## Double-Gaussian exposure and density-dependent dose correction

An electron beam that writes a pattern in resist deposits energy close to its point of entry, and also over a much wider area through electrons scattered back from the substrate. An edge therefore receives energy from its surroundings. The dose that puts the edge at its design position follows from the pattern density.

### Premises and conventions

1. **Linear superposition.** The dose $D(\mathbf r)$ is the incident charge per area. The deposited energy is linear in the dose, and the response to a point exposure is the same at every position and in every direction:
$$E(\mathbf r)=\int f(|\mathbf r-\mathbf r'|)\,D(\mathbf r')\,d^2r' .$$
Energy is expressed as an effective dose: $E$ is the deposited energy density divided by the energy density that unit dose produces in a uniformly exposed plane. A plane exposed everywhere with dose $D$ then has $E=D$, which requires $\int f\,d^2r=1$.

2. **Double-Gaussian response.** For a fixed beam energy and a fixed layer stack,
$$f(r)=\frac{1}{\pi(1+\eta)}\left[\frac{e^{-r^2/\alpha^2}}{\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\beta^2}\right],\qquad \alpha\ll\beta .$$
The lengths $\alpha$ (forward range) and $\beta$ (backscatter range) are $1/e$ radii. Since $\int_0^\infty 2\pi r\,e^{-r^2/\sigma^2}dr=\pi\sigma^2$, each Gaussian divided by the square of its range integrates to $\pi$. Hence $f$ integrates to 1, and $\eta$ is the ratio of backscattered to forward energy.

3. **Threshold development.** The printed feature is the region with $E>E_{\rm th}$, with the same $E_{\rm th}$ for all patterns. An edge prints on size when $E=E_{\rm th}$ at its design position.

4. **Pattern.** Long parallel lines of width $w$ repeat with period $p$. They occupy $np\le x\le np+w$ for all integers $n$, with gaps of width $g=p-w$. The dose is $D$ in the lines and zero in the gaps. The density is $\rho=w/p$. Each array is treated as infinite, so its backscattered energy comes from its own dose.

5. **Separated lengths.** Lines and gaps are wide compared with $\alpha$, and the period is short compared with $\beta$: $\alpha\ll w,g$ and $p\ll\beta$.

### Reduction to one dimension

The pattern does not depend on $y$, so each Gaussian can be integrated along the lines:
$$\int_{-\infty}^{\infty}\frac{e^{-(x^2+y^2)/\sigma^2}}{\pi\sigma^2}\,dy=\frac{e^{-x^2/\sigma^2}}{\sigma\sqrt\pi}.$$
Let $c_\sigma(x)$ be the part of this normalised kernel, centred at $x$, that falls on exposed lines. Integration over each line gives
$$c_\sigma(x)=\frac12\sum_{n=-\infty}^{\infty}\left[\operatorname{erf}\frac{np+w-x}{\sigma}-\operatorname{erf}\frac{np-x}{\sigma}\right],$$
and the energy is
$$E(x)=\frac{D}{1+\eta}\left[c_\alpha(x)+\eta\,c_\beta(x)\right].$$
The two terms are now evaluated near the edge $x=0$, which has a line on its right and a gap on its left.

### The backscattered term

The exposure pattern, equal to 1 in the lines and 0 in the gaps, is even about the line centre $x=w/2$. Its mean is $\rho$, and its cosine coefficients for $m\ge1$ are
$$\frac2p\int_0^w\cos\frac{2\pi m(x-w/2)}{p}\,dx=\frac{2}{\pi m}\sin(\pi m\rho).$$
Convolution with the kernel multiplies a wave of wavenumber $k$ by
$$\int_{-\infty}^{\infty}\frac{e^{-x^2/\sigma^2}}{\sigma\sqrt\pi}\cos(kx)\,dx=e^{-k^2\sigma^2/4}.$$
With $k=2\pi m/p$ and $\sigma=\beta$,
$$c_\beta(x)=\rho+\sum_{m=1}^{\infty}\frac{2}{\pi m}\sin(\pi m\rho)\,e^{-\pi^2m^2\beta^2/p^2}\cos\frac{2\pi m(x-w/2)}{p}.$$
The series converges absolutely and $c_\beta$ is continuous, so the equality holds at every $x$.

Set $q=e^{-\pi^2\beta^2/p^2}$. The sines and cosines do not exceed 1 in magnitude, $1/m\le1$, and $q^{m^2}\le q^m$. The sum is therefore bounded by a geometric series:
$$|c_\beta(x)-\rho|\le\frac2\pi\,\frac{q}{1-q}.$$
For $p/\beta\to0$ the bound vanishes and $c_\beta\to\rho$. The backscattered energy is then uniform across lines and gaps and depends on the pattern through its density.

### The forward term

Compare the array with a half-plane exposed at all $x'>0$. The half-plane covers the fraction
$$\int_0^\infty\frac{e^{-(x-x')^2/\alpha^2}}{\alpha\sqrt\pi}\,dx'=\frac12\left[1+\operatorname{erf}\frac x\alpha\right].$$
The array differs from it in two ways. It lacks the gaps at $x'>w$, which lowers the fraction by at most $\frac12\operatorname{erfc}[(w-x)/\alpha]$. It has additional lines at $x'<-g$, which raise the fraction by at most $\frac12\operatorname{erfc}[(g+x)/\alpha]$. The two changes have opposite signs, so
$$\left|c_\alpha(x)-\frac12\left[1+\operatorname{erf}\frac x\alpha\right]\right|\le\frac12\max\left\{\operatorname{erfc}\frac{w-x}{\alpha},\ \operatorname{erfc}\frac{g+x}{\alpha}\right\}.$$
At fixed $x/\alpha$ the bound vanishes for $w/\alpha\to\infty$ and $g/\alpha\to\infty$.

### Edge energy and corrected dose

In the limit of separated lengths, the energy near an edge is
$$E(x)=\frac{D}{1+\eta}\left\{\frac12\left[1+\operatorname{erf}\frac x\alpha\right]+\eta\rho\right\}.$$
At the design edge $x=0$ this becomes
$$E_{\rm edge}=D\,\frac{\tfrac12+\eta\rho}{1+\eta}.$$
The profile rises monotonically from gap to line, so setting $E_{\rm edge}=E_{\rm th}$ places the threshold contour at the design edge.

Let $D_{50}$ be the dose that prints on size at $\rho=\frac12$. Then
$$E_{\rm th}=D_{50}\,\frac{\frac12+\frac\eta2}{1+\eta}=\frac{D_{50}}2 .$$
Equating $E_{\rm edge}$ to $D_{50}/2$ and solving for the dose gives
$$\boxed{D(\rho)=D_{50}\,\frac{1+\eta}{1+2\eta\rho}}$$

### The isolated and full limits

The end points of this formula can be derived from single features. For one line of width $w$ in an unexposed plane, the sum over $n$ has one term, and at the edge
$$E_{\rm line}=\frac{D}{2(1+\eta)}\left[\operatorname{erf}\frac w\alpha+\eta\operatorname{erf}\frac w\beta\right]\longrightarrow\frac{D}{2(1+\eta)}$$
for $w/\alpha\to\infty$ and $w/\beta\to0$. This is the edge energy at $\rho=0$.

One gap of width $g$ in an otherwise fully exposed plane is, by linearity, the full plane minus a line of width $g$. Its edge energy is
$$E_{\rm gap}=D-\frac{D}{2(1+\eta)}\left[\operatorname{erf}\frac g\alpha+\eta\operatorname{erf}\frac g\beta\right]\longrightarrow D\,\frac{\frac12+\eta}{1+\eta}$$
for $g/\alpha\to\infty$ and $g/\beta\to0$. This is the edge energy at $\rho=1$.

The dose needed to reach a given threshold is inversely proportional to the edge energy per unit dose. Therefore
$$\frac{D(0)}{D(1)}=1+2\eta .$$
"Full" here denotes the edge of a narrow gap inside a fully exposed field. The outer edge of a pad much wider than $\beta$ is a different case: both error functions in $E_{\rm line}$ tend to 1, the edge energy is $D/2$, and the required dose is $D_{50}$.

### Edge displacement without correction

Suppose that every array receives the dose $D_{50}$. The threshold contour then lies at $x_e$, where
$$\frac{1}{1+\eta}\left\{\frac12\left[1+\operatorname{erf}\frac{x_e}\alpha\right]+\eta\rho\right\}=\frac12 .$$
Multiplying by $2(1+\eta)$ and rearranging gives
$$\operatorname{erf}\frac{x_e}{\alpha}=\eta(1-2\rho),$$
which has a solution when $\eta|1-2\rho|<1$. Positive $x_e$ lies inside the line. The other edge of the line moves by the mirror image of this displacement, so the printed width is $w-2x_e$. Lines with $\rho<\frac12$ print too narrow, and lines with $\rho>\frac12$ print too wide.

### Numerical illustration: a chrome-on-quartz photomask

A resist layer on a chrome-on-quartz mask blank is written at 50 keV. The response of the stack at this energy is modelled with the assumed parameters $\alpha=$ 40 nm, $\beta=$ 9000 nm and $\eta=$ 0.6. The resist is assigned an assumed $D_{50}=$ 0.2 C/m². The results below belong to this model.

Three arrays have the period $p=$ 1000 nm and the densities 0.2, 0.5 and 0.8. The corrected dose follows from the boxed formula, and the uncorrected width from $w-2x_e$.

| Density $\rho$ | Design width (nm) | Corrected dose (C/m²) | $D(\rho)/D_{50}$ | Width printed at $D_{50}$ (nm) |
|---|---|---|---|---|
| 0.2 | 200 | 0.258 | 1.29 | 173.5 |
| 0.5 | 500 | 0.200 | 1.00 | 500.0 |
| 0.8 | 800 | 0.163 | 0.816 | 826.5 |

At the design edges and at the displaced edges, the bound on the error of the forward fraction is at most 2.0 × 10⁻¹¹. The bound for the backscattered fraction is smaller still.

Without correction, the sparsest lines print 26.5 nm too narrow and the densest lines 26.5 nm too wide. With correction, all three arrays print at their design widths.

At the common dose $D_{50}$, the energy profile crosses the threshold inside the line for $\rho=$ 0.2 and in the gap for $\rho=$ 0.8; with the corrected doses, both profiles cross it at the design edge. The curves show $E(x)$ in the limit of separated lengths, with the line at $x>0$ and with $\alpha=$ 40 nm and $\eta=$ 0.6 held fixed.

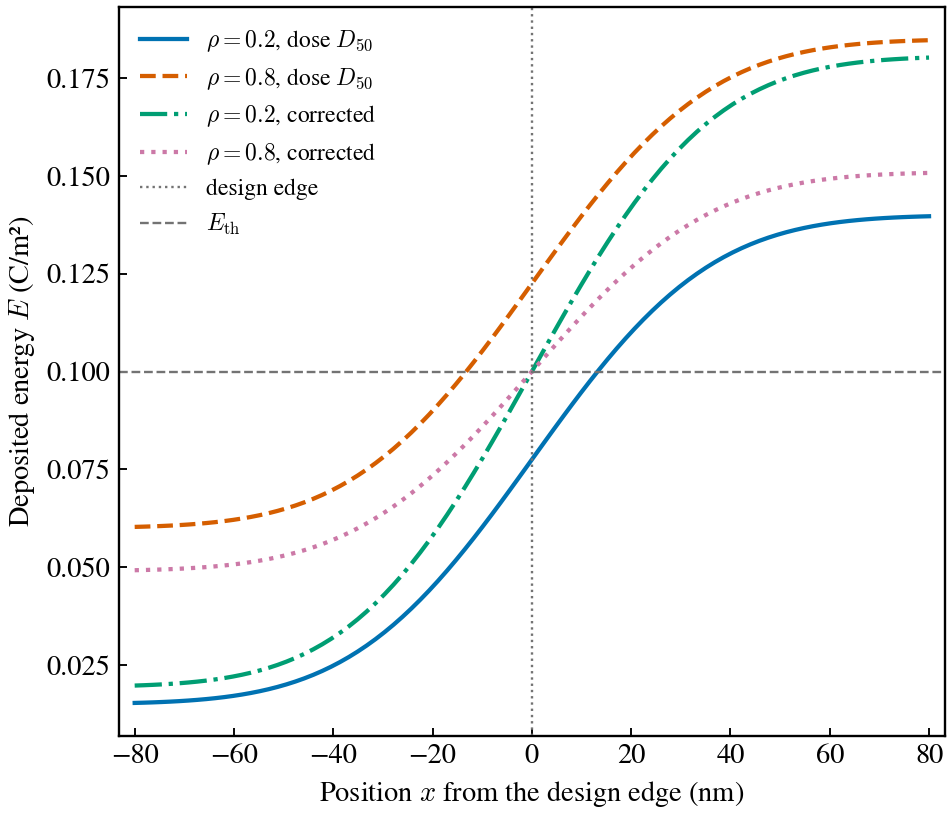

In the two limits, an isolated line needs 0.320 C/m² and the edge of a narrow gap in a full field needs 0.145 C/m². Their ratio is $1+2\eta=$ 2.20.